# Corresponding orbitals: the Amos–Hall pairing theorem

## 1. Premises and statement

Set $\hbar=1$. Scalar products are antilinear in the first argument, and orbitals may be complex. The premises are:

- The state is a single normalised Slater determinant.
- Each spin orbital is a spatial orbital times $\alpha$ or $\beta$, with one spin axis for all electrons. The labels are chosen so that $N_\alpha\ge N_\beta$, and $N_\beta\ge1$.
- The spatial orbitals are orthonormal within each spin: $\langle\varphi_k|\varphi_l\rangle=\delta_{kl}$ for $\alpha$ and $\langle\chi_k|\chi_l\rangle=\delta_{kl}$ for $\beta$.

No variational condition is imposed, so the results hold for every determinant of the unrestricted Hartree–Fock (UHF) form

$$\Psi=\big|\varphi_1\alpha\cdots\varphi_{N_\alpha}\alpha\;\,\chi_1\beta\cdots\chi_{N_\beta}\beta\big|,\qquad \hat S_z\Psi=s\Psi,\qquad s=\tfrac12(N_\alpha-N_\beta).\tag{1}$$

The spin functions make the $\alpha$ and $\beta$ spin orbitals orthogonal, so the premises leave the spatial overlaps between the two sets free. These form the $N_\alpha\times N_\beta$ matrix

$$M_{kl}=\langle\varphi_k|\chi_l\rangle.\tag{2}$$

In a basis with overlap matrix $\mathbf S^{\rm AO}$ and occupied coefficient columns $\mathbf C_\alpha$, $\mathbf C_\beta$, this reads $\mathbf M=\mathbf C_\alpha^\dagger\mathbf S^{\rm AO}\mathbf C_\beta$. The projectors on the two occupied spaces are

$$\hat P_\alpha=\sum_k|\varphi_k\rangle\langle\varphi_k|,\qquad \hat P_\beta=\sum_l|\chi_l\rangle\langle\chi_l|.$$

**Theorem.** There are unitary matrices $\mathbf U$ (order $N_\alpha$) and $\mathbf V$ (order $N_\beta$) such that the *corresponding orbitals*

$$a_i=\sum_k\varphi_kU_{ki},\qquad b_j=\sum_l\chi_lV_{lj}\tag{3}$$

have the following properties.

1. They are orthonormal within each spin, and their determinant equals $\Psi$ up to a phase.
2. $\langle a_i|b_j\rangle=T_j\delta_{ij}$, with $0\le T_j\le1$ for $j=1,\dots,N_\beta$.
3. The $N_\alpha-N_\beta$ orbitals $a_i$ with $i>N_\beta$ are orthogonal to all occupied $\beta$ orbitals.
4. The spin contamination is $\langle\hat S^2\rangle-s(s+1)=\sum_{j=1}^{N_\beta}(1-T_j^2)$.

## 2. Unitary mixing changes the determinant by a phase

Let $\mathbf U$ and $\mathbf V$ be any unitary matrices. Then

$$\langle a_i|a_j\rangle=(\mathbf U^\dagger\mathbf U)_{ij}=\delta_{ij},\qquad \sum_i|a_i\rangle\langle a_i|=\sum_{kl}|\varphi_k\rangle(\mathbf U\mathbf U^\dagger)_{kl}\langle\varphi_l|=\hat P_\alpha,$$

and likewise for the $b_j$. Orthonormality and both projectors are preserved.

A determinant is linear in each column. Insert (3) into the $\alpha$ columns and expand. Terms with a repeated $\varphi_k$ vanish. Each remaining term contains the $\varphi_k$ in a permuted order $\pi$, and restoring the original order gives the sign of $\pi$. The original determinant is therefore multiplied by

$$\sum_\pi\operatorname{sgn}(\pi)\prod_iU_{\pi(i),i}=\det\mathbf U.$$

The $\beta$ columns give $\det\mathbf V$ in the same way:

$$\Psi'\equiv\big|a_1\alpha\cdots a_{N_\alpha}\alpha\;\,b_1\beta\cdots b_{N_\beta}\beta\big|=(\det\mathbf U)(\det\mathbf V)\,\Psi.\tag{4}$$

Unitarity gives $|\det\mathbf U|=|\det\mathbf V|=1$. This proves property 1, and every expectation value may be computed with $\Psi'$ in place of $\Psi$.

## 3. Construction of the pairs

By (2) and (3),

$$\langle a_i|b_j\rangle=(\mathbf U^\dagger\mathbf M\mathbf V)_{ij}=\mathbf u_i^\dagger\mathbf M\mathbf v_j,\tag{5}$$

where $\mathbf u_i$ and $\mathbf v_j$ are the columns of $\mathbf U$ and $\mathbf V$. They are chosen in three steps.

**Choice of $\mathbf V$.** The matrix $\mathbf M^\dagger\mathbf M$ is Hermitian. It is positive semidefinite because $\mathbf v^\dagger\mathbf M^\dagger\mathbf M\mathbf v=\|\mathbf M\mathbf v\|^2\ge0$. By the spectral theorem it has orthonormal eigenvectors with non-negative eigenvalues:

$$\mathbf M^\dagger\mathbf M\,\mathbf v_j=T_j^2\,\mathbf v_j,\qquad T_1\ge T_2\ge\dots\ge T_{N_\beta}\ge0.\tag{6}$$

Here $T_j$ is defined as the non-negative root. Let $r$ be the number of nonzero $T_j$. For $j>r$, $\|\mathbf M\mathbf v_j\|^2=0$, so $\mathbf M\mathbf v_j=0$.

**First $r$ columns of $\mathbf U$.** Define

$$\mathbf u_j=\frac{\mathbf M\mathbf v_j}{T_j},\qquad j\le r.\tag{7}$$

These columns are orthonormal, since (6) gives

$$\mathbf u_i^\dagger\mathbf u_j=\frac{\mathbf v_i^\dagger\mathbf M^\dagger\mathbf M\mathbf v_j}{T_iT_j}=\frac{T_j^2\,\delta_{ij}}{T_iT_j}=\delta_{ij}.$$

**Remaining columns.** Complete $\mathbf u_1,\dots,\mathbf u_r$ to an orthonormal basis of $\mathbb C^{N_\alpha}$ by Gram–Schmidt orthogonalisation.

Now $\mathbf M\mathbf v_j=T_j\mathbf u_j$ holds for every $j\le N_\beta$, both sides being zero for $j>r$. Insertion in (5) gives

$$\boxed{\langle a_i|b_j\rangle=T_j\,\delta_{ij}},\qquad i\le N_\alpha,\quad j\le N_\beta.\tag{8}$$

This is the singular value decomposition of $\mathbf M$, with singular values $T_j$.

For $i>N_\beta$ no index $j$ equals $i$. Such an $a_i$ is orthogonal to every $b_j$, and so to every $\chi_l$, which is a combination of the $b_j$. This proves property 3. Call these $a_i$ the *unpaired orbitals*. Each vanishing $T_j$ adds one more $\alpha$ orbital orthogonal to the $\beta$ space, for a total of $N_\alpha-r$.

## 4. The bound on the overlaps

Write the projectors in the corresponding orbitals and use (8):

$$\hat P_\alpha b_j=T_j\,a_j,\qquad \hat P_\beta a_j=T_j\,b_j,\qquad j\le N_\beta.\tag{9}$$

The part of $b_j$ outside the occupied $\alpha$ space is

$$d_j=(1-\hat P_\alpha)\,b_j=b_j-T_ja_j.\tag{10}$$

It is orthogonal to every $a_i$. Since $1-\hat P_\alpha$ is Hermitian and idempotent,

$$\langle d_j|d_k\rangle=\langle b_j|b_k\rangle-T_k\langle b_j|a_k\rangle=(1-T_j^2)\,\delta_{jk}.\tag{11}$$

A squared norm is non-negative, so $T_j\le1$. This completes property 2.

Three consequences follow.

- $T_j=1$ is equivalent to $d_j=0$, that is, to $a_j=b_j$. Call such a pair *closed*, and a pair with $T_j<1$ *broken*.
- By (9), $\hat P_\beta\hat P_\alpha b_j=T_j^2b_j$. The $T_j^2$ are thus the eigenvalues of $\hat P_\beta\hat P_\alpha$ on the occupied $\beta$ space, and they do not depend on the starting orbitals chosen within the two spaces.
- In a basis of $K$ linearly independent spatial functions, the complement of the $\alpha$ space has dimension $K-N_\alpha$. The $d_j$ of the broken pairs are nonzero, mutually orthogonal and lie in this complement. The number $\nu$ of broken pairs therefore obeys $\nu\le\min(N_\beta,\,K-N_\alpha)$.

## 5. Spin contamination

With $\hat S_\pm=\hat S_x\pm i\hat S_y$ and $[\hat S_+,\hat S_-]=2\hat S_z$,

$$\hat S^2=\hat S_z^2+\tfrac12(\hat S_+\hat S_-+\hat S_-\hat S_+)=\hat S_z(\hat S_z+1)+\hat S_-\hat S_+.$$

Since $\hat S_-=\hat S_+^\dagger$, equations (1) and (4) give

$$\Delta\equiv\langle\hat S^2\rangle-s(s+1)=\|\hat S_+\Psi'\|^2.\tag{12}$$

The operator $\hat S_+$ is a sum of one-electron operators. Acting on a determinant, it gives a sum of determinants in each of which one spin orbital has been acted on. It annihilates $\alpha$ and turns $\beta$ into $\alpha$, so there is one term for each $b_j$, with $b_j\beta$ replaced by $b_j\alpha$.

By (10), $b_j\alpha=T_j\,a_j\alpha+d_j\alpha$. The first part repeats the column $a_j\alpha$ and contributes zero. Hence

$$\hat S_+\Psi'=\sum_{j=1}^{N_\beta}\Phi_j,\qquad \Phi_j=\Psi'[\,b_j\beta\to d_j\alpha\,].\tag{13}$$

The overlap of two Slater determinants is the determinant of their spin-orbital overlaps. There are two cases.

- For $j\ne k$, $\Phi_j$ contains $b_k\beta$, which is orthogonal to every spin orbital of $\Phi_k$. One row of the overlap matrix vanishes, so $\langle\Phi_j|\Phi_k\rangle=0$.
- For $j=k$, the overlap matrix is diagonal. Its entries are 1 except for $\langle d_j|d_j\rangle$, so (11) gives $\langle\Phi_j|\Phi_j\rangle=1-T_j^2$.

Insertion in (12) proves property 4:

$$\boxed{\langle\hat S^2\rangle=s(s+1)+\sum_{j=1}^{N_\beta}\big(1-T_j^2\big)}\tag{14}$$

The trace of (6) gives $\sum_jT_j^2=\operatorname{tr}\mathbf M^\dagger\mathbf M$. In the original orbitals, therefore,

$$\Delta=N_\beta-\sum_{kl}|\langle\varphi_k|\chi_l\rangle|^2.\tag{15}$$

Each broken pair contributes at most 1 to (14), and a closed pair contributes nothing, so $0\le\Delta\le\nu$.

## 6. Spin components and natural orbitals

**Spin components.** Expand $\Psi$ in eigenfunctions of $\hat S^2$ with weights $w_S\ge0$ that sum to 1. Since $S_z=s$, the values that can occur are $S=s,s+1,\dots$, and

$$\Delta=\sum_Sw_S\,\big[S(S+1)-s(s+1)\big].\tag{16}$$

The bracket is positive for $S>s$. Comparison with (14) shows that $\Psi$ has pure spin $s$ if and only if all pairs are closed. In that case the $\beta$ space lies inside the $\alpha$ space, and $\Psi$ is a restricted determinant.

Each term of $\hat S_+^{\nu+1}\Psi'$ would need $\nu+1$ different $\beta$ orbitals turned into $\alpha$. At least one of them would belong to a closed pair and repeat a column, so $\hat S_+^{\nu+1}\Psi'=0$. A component with $S>s+\nu$ would survive this many raisings, and components of different $S$ cannot cancel. Hence $S\le s+\nu$.

For one broken pair with overlap $T$, (16) has the single nonzero term $2(s+1)\,w_{s+1}$, which gives

$$w_{s+1}=\frac{1-T^2}{2(s+1)}.\tag{17}$$

**Natural orbitals.** The spin-summed one-particle density operator of the determinant is $\hat P_\alpha+\hat P_\beta$. By (9),

$$(\hat P_\alpha+\hat P_\beta)(a_j\pm b_j)=(1\pm T_j)(a_j\pm b_j).$$

By (8), $\|a_j\pm b_j\|^2=2(1\pm T_j)$. A broken pair thus yields two natural orbitals with the occupations shown:

$$\psi_j^\pm=\frac{a_j\pm b_j}{\sqrt{2(1\pm T_j)}},\qquad n_j^\pm=1\pm T_j.\tag{18}$$

A closed pair yields one natural orbital with occupation 2. An unpaired orbital is annihilated by $\hat P_\beta$ and has occupation 1.

## 7. Illustration: a π-electron model of the allyl radical

**Model.** Take three orthonormal π orbitals $p_1,p_2,p_3$, with $p_2$ on the central carbon, and three electrons with $N_\alpha=2$, $N_\beta=1$, $s=\tfrac12$. The one-electron matrix $\mathbf h$ has $h_{12}=h_{21}=h_{23}=h_{32}=-t$ and zeros elsewhere. The on-site repulsion integral is $\gamma$, and all other two-electron integrals are set to zero (Hubbard model). The assumed parameters are $t$ = 2.5 eV and $\gamma$ = 4 eV, and the numbers below belong to this model.

On one site the Coulomb and exchange terms of equal spins cancel. With site populations $n_{\mu\alpha}$ and $n_{\mu\beta}$, the energy of a determinant is

$$E=\operatorname{tr}\mathbf h(\mathbf P_\alpha+\mathbf P_\beta)+\gamma\sum_{\mu=1}^3n_{\mu\alpha}n_{\mu\beta}.$$

**UHF solution.** Use the mirror-adapted functions $e=(p_1+p_3)/\sqrt2$ and $q=(p_1-p_3)/\sqrt2$. Put the $\alpha$ electrons in $f$ and $q$ and the $\beta$ electron in $g$, where

$$f=\sqrt{\tfrac{1+x}{2}}\,e+\sqrt{\tfrac{1-x}{2}}\,p_2,\qquad g=\sqrt{\tfrac{1-y}{2}}\,e+\sqrt{\tfrac{1+y}{2}}\,p_2,\qquad -1\le x,y\le1.$$

The populations are

$$n_{1\alpha}=n_{3\alpha}=\frac{3+x}{4},\quad n_{2\alpha}=\frac{1-x}{2},\qquad n_{1\beta}=n_{3\beta}=\frac{1-y}{4},\quad n_{2\beta}=\frac{1+y}{2}.$$

With $\langle e|h|p_2\rangle=-\sqrt2\,t$ and $\langle q|h|q\rangle=0$,

$$E(x,y)=-\sqrt2\,t\left(\sqrt{1-x^2}+\sqrt{1-y^2}\right)+\frac\gamma8\,(5-x-y-3xy).\tag{19}$$

Replacing unequal $x$ and $y$ by their mean lowers $E$, because $\sqrt{1-x^2}$ is concave and $xy<(x+y)^2/4$. The minimum of (19) therefore has $y=x$. It has $x\ge0$, because $E(-x,-x)-E(x,x)=\gamma x/2$. Setting

$$\frac{dE(x,x)}{dx}=\frac{2\sqrt2\,t\,x}{\sqrt{1-x^2}}-\frac\gamma4(1+3x)$$

to zero gives

$$\frac{x}{(1+3x)\sqrt{1-x^2}}=\frac{\gamma}{8\sqrt2\,t}.\tag{20}$$

The left side rises monotonically from 0 to infinity on $0\le x<1$, so there is one root in this interval, and it is the minimum. Here $x$ = 0.2340 and $E$ = −4.69 eV.

The Fock matrices are $\mathbf h+\gamma\operatorname{diag}(n_{\mu\beta})$ for $\alpha$ and $\mathbf h+\gamma\operatorname{diag}(n_{\mu\alpha})$ for $\beta$. Both are mirror symmetric and do not couple $q$ to $e$ or $p_2$. Stationarity in $x$ and $y$ removes the remaining occupied–virtual couplings, so the determinant solves the UHF equations.

**Pairing.** Start from the left- and right-localised $\alpha$ orbitals $\varphi_{1,2}=(f\pm q)/\sqrt2$ and from $\chi_1=g$. By (4) they describe the same state. Since $\langle f|g\rangle=\sqrt{1-x^2}$ and $\langle q|g\rangle=0$,

$$\mathbf M=\sqrt{\frac{1-x^2}{2}}\begin{pmatrix}1\\1\end{pmatrix}.$$

Each localised orbital overlaps the $\beta$ orbital by 0.687. Equations (6) and (7), with one completing column, give

$$T_1=\sqrt{1-x^2},\qquad \mathbf V=(1),\qquad \mathbf U=\frac1{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix}.$$

Thus $a_1=f$ pairs with $b_1=g$, and $a_2=q$ is unpaired. The phase in (4) is $\det\mathbf U=-1$.

| Orbital | Coefficient of $p_1$ | Coefficient of $p_2$ | Coefficient of $p_3$ | Overlap with $b_1$ |
|---|---|---|---|---|
| $\varphi_1$ | 0.893 | 0.438 | -0.107 | 0.687 |
| $\varphi_2$ | -0.107 | 0.438 | 0.893 | 0.687 |
| $a_1$ | 0.555 | 0.619 | 0.555 | 0.972 |
| $a_2$ | 0.707 | 0 | -0.707 | 0 |
| $b_1=\chi_1$ | 0.438 | 0.786 | 0.438 | 1 |

**Results.** The single broken pair has $T_1$ = 0.9722.

- By (14), the contamination is $\Delta=1-T_1^2=x^2$ = 0.0548. Hence $\langle\hat S^2\rangle$ = 0.8048, against $\tfrac34$ for a pure doublet.
- By (17), the quartet weight is $w_{3/2}=\Delta/3$, or 1.83 %. The rest is doublet.
- By (18), the natural occupations are 1.9722, 1 and 0.0278.

The spin populations $\rho_\mu=n_{\mu\alpha}-n_{\mu\beta}$ are $\rho_1=\rho_3=(1+x)/2$ = 0.617 and $\rho_2=-x$ = -0.234. The unpaired orbital has no amplitude on the central site, so the negative spin population there comes from the broken pair, and in this model it fixes the contamination through $\Delta=\rho_2^2$.

The overlap $T_1$, the central spin population $|\rho_2|$, the contamination $\Delta$ and the quartet weight $w_{3/2}$ are plotted against the repulsion $\gamma$, from the root of (20) at fixed $t$ = 2.5 eV, with the assumed $\gamma$ = 4 eV marked. The pair is broken for every $\gamma>0$, but $|\rho_2|$ starts linearly in $\gamma$ and $\Delta$ only quadratically, so a sizeable negative spin population appears while $T_1$ is still close to 1. At strong repulsion $T_1$ falls towards zero, $\Delta$ rises towards its bound of 1 for one broken pair, and $w_{3/2}$ tends to $\tfrac13$.

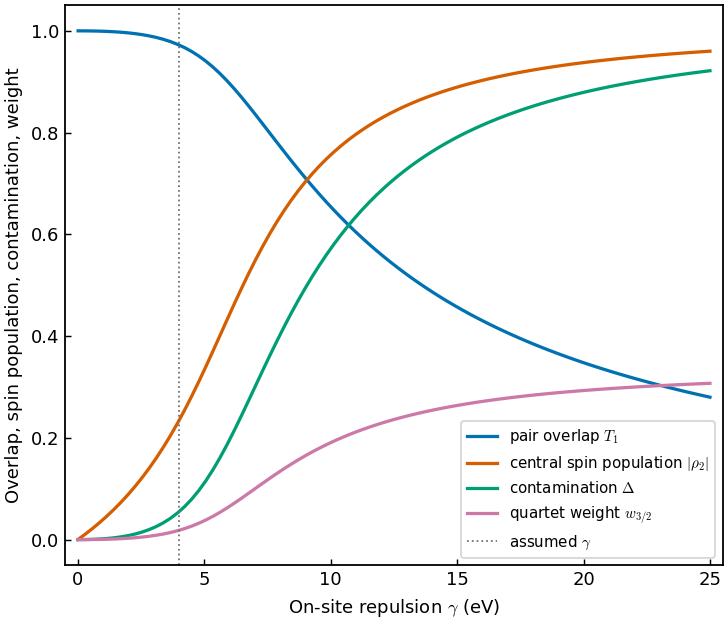

